Dear colleague,

The runaway field for an electron that loses energy to polar optical phonons can be derived by assuming a lattice at zero temperature. Your stress chuck is warm, so I have followed that assumption through the derivation and worked out what changes when it is dropped.

Take a model gate oxide of the SiO₂ kind with one polar mode of assumed energy ħω = 0.063 eV. Its own dielectric strength is S, assumed to be 0.07; in an oxide with a single polar mode, S equals 1/κ∞ − 1/κ0. The conduction band is parabolic and otherwise empty, with an assumed mass m of 0.5 free-electron masses. Fröhlich coupling, treated by the golden rule, is the sole scattering process. The electron has kinetic energy W = xħω and speed v, and it is directed: its path runs along the force eF, where e is the elementary charge and F the field magnitude. I call it held if the mean loss per path length can match the gain eF at some energy.

WHERE THE TEMPERATURE ENTERS

For a phonon of wavevector Q in a volume V, the squared coupling is

|M|² = e²ħωS / (2ε₀VQ²).

Emission carries the factor n + 1 and absorption the factor n, where n = 1/[exp(ħω/kT) − 1] is the equilibrium phonon occupation. Setting T = 0 makes n = 0, which removes two things at once: stimulated emission and absorption.

For an electron of wavevector k, the angular integral over the energy-conserving delta function gives m/(ħ²kQ). What remains is an integral of dQ/Q between the limits

emission: Q = k[1 ± √(1 − 1/x)], for x > 1
absorption: Q = k[√(1 + 1/x) ± 1].

The logarithms of the ratios of these limits are twice A and twice B, with

A = arcosh √x,  B = arsinh √x.

The two rates are therefore

Γ(emission) = (n + 1) A e²ωS/(2πε₀ħv)
Γ(absorption) = n B e²ωS/(2πε₀ħv).

Multiply their difference by ħω, divide by v, and use mv²/2 = xħω. The mean energy loss per path length is eF₀ g(x, n), where

F₀ = e m ω S / (4πε₀ħ)
g(x, n) = [(n + 1)A − nB] / x.

The runaway field is F₀ times the maximum of g over x. Above it, the gain exceeds the mean loss at every energy.

THE COLD RESULT

At n = 0, put x = cosh²u. Then g = u/cosh²u, and its derivative vanishes when u tanh u = 1/2. The left side rises steadily with u, so there is one root, u₀ = 0.7717. The peak lies at x₀ = cosh²u₀ = 1.72, that is, at W = 1.72 ħω, and

F(0) = 0.448 F₀.

For the model oxide this is 1.87 × 10⁵ V/cm, with the peak at 0.109 eV.

THE FIRST CORRECTION

Now let n be small but not zero. The peak shifts, but at the old peak the slope of g(x, 0) is zero, so the shift does not affect the maximum to first order in n. It is enough to differentiate g with respect to n at fixed x₀:

change of the maximum = −n (B₀ − u₀)/x₀, with B₀ = arsinh(cosh u₀).

Relative to the cold value,

δF/F(0) = −n (B₀/u₀ − 1) = −0.408 n.

The sign follows from B > A: since sinh is smaller than cosh at the same argument, it needs a larger argument to reach √x. Stimulated emission raises the loss by a fraction n, while absorption takes back 1.41 n. If you kept the factor n + 1 but forgot absorption, the correction would come out as +n, with the wrong sign.

Mass and dielectric strength have dropped out of this ratio. They set F₀, but the fractional correction depends on ħω/kT alone.

HOW LARGE IT IS

At 300 K the occupation of the 0.063 eV mode is n = 0.0958. The first correction lowers the runaway field by 3.90 %, or 7290 V/cm in the model oxide. At 400 K, n = 0.192 and the first correction is a reduction of 7.81 %.

These estimates can be checked against the full maximum of g. Let h = (n + 1)A − nB, with primes for derivatives in x. Direct differentiation gives

A′ = 1/[2√(x(x − 1))],  B′ = 1/[2√(x(x + 1))],

so B′(x) = A′(x + 1). Because A′ is a falling convex function, A″(x) < B″(x) < 0, and h is concave for x > 1. The peak condition xh′ − h = 0 then has a left side that falls from +∞ to −∞, so g has a single peak there. For x < 1 emission is closed and absorption makes the mean loss negative, so no competing maximum lies below the threshold. Solving the peak condition gives:

300 K: peak at W = 1.81 ħω, field lowered by 3.70 %, to 1.80 × 10⁵ V/cm
400 K: peak at W = 1.90 ħω, field lowered by 7.04 %, to 1.73 × 10⁵ V/cm

The full reduction is smaller than the first-order one for a simple reason. At fixed x₀, g is linear in n, so the first-order estimate is the true loss at the old peak energy. The new maximum cannot lie below that value. The estimate is thus a lower bound on the warm runaway field, and the cold result is an upper bound.

WHAT IT MEANS FOR YOUR STRESS TEST

More collisions do not mean better holding. At W = x₀ħω, the total collision rate at 300 K is higher than the cold rate by the fraction n(1 + B₀/u₀), which is 23.1 %. The net energy loss at the same energy is nevertheless lower by 3.90 %, because absorptions count as collisions but return energy to the electron.

Suppose you hold the model oxide at a field between its two warm values, 1.73 × 10⁵ and 1.80 × 10⁵ V/cm. At 300 K there is a band of energies around the peak where the loss exceeds the gain, and in the mean balance an electron starting below that band does not cross it. At 400 K the band has closed, and the same field drives the electron upward at every energy. Within these premises, heating the oxide at fixed field can start the runaway, and cooling it cannot.

The plot below shows the mean energy loss per path length, divided by e, for the model oxide with ħω = 0.063 eV, S = 0.07 and m = 0.5 free-electron masses. The horizontal line is an applied field of 1.77 × 10⁵ V/cm, midway between the two warm runaway fields. The 300 K curve rises above this line in a band around its peak, whereas the 400 K curve stays below it throughout.

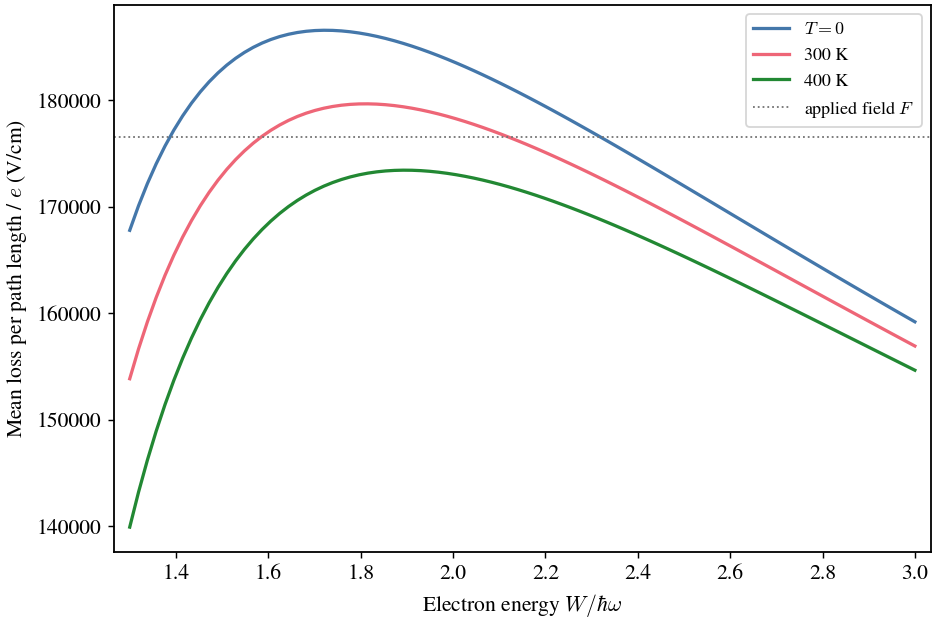

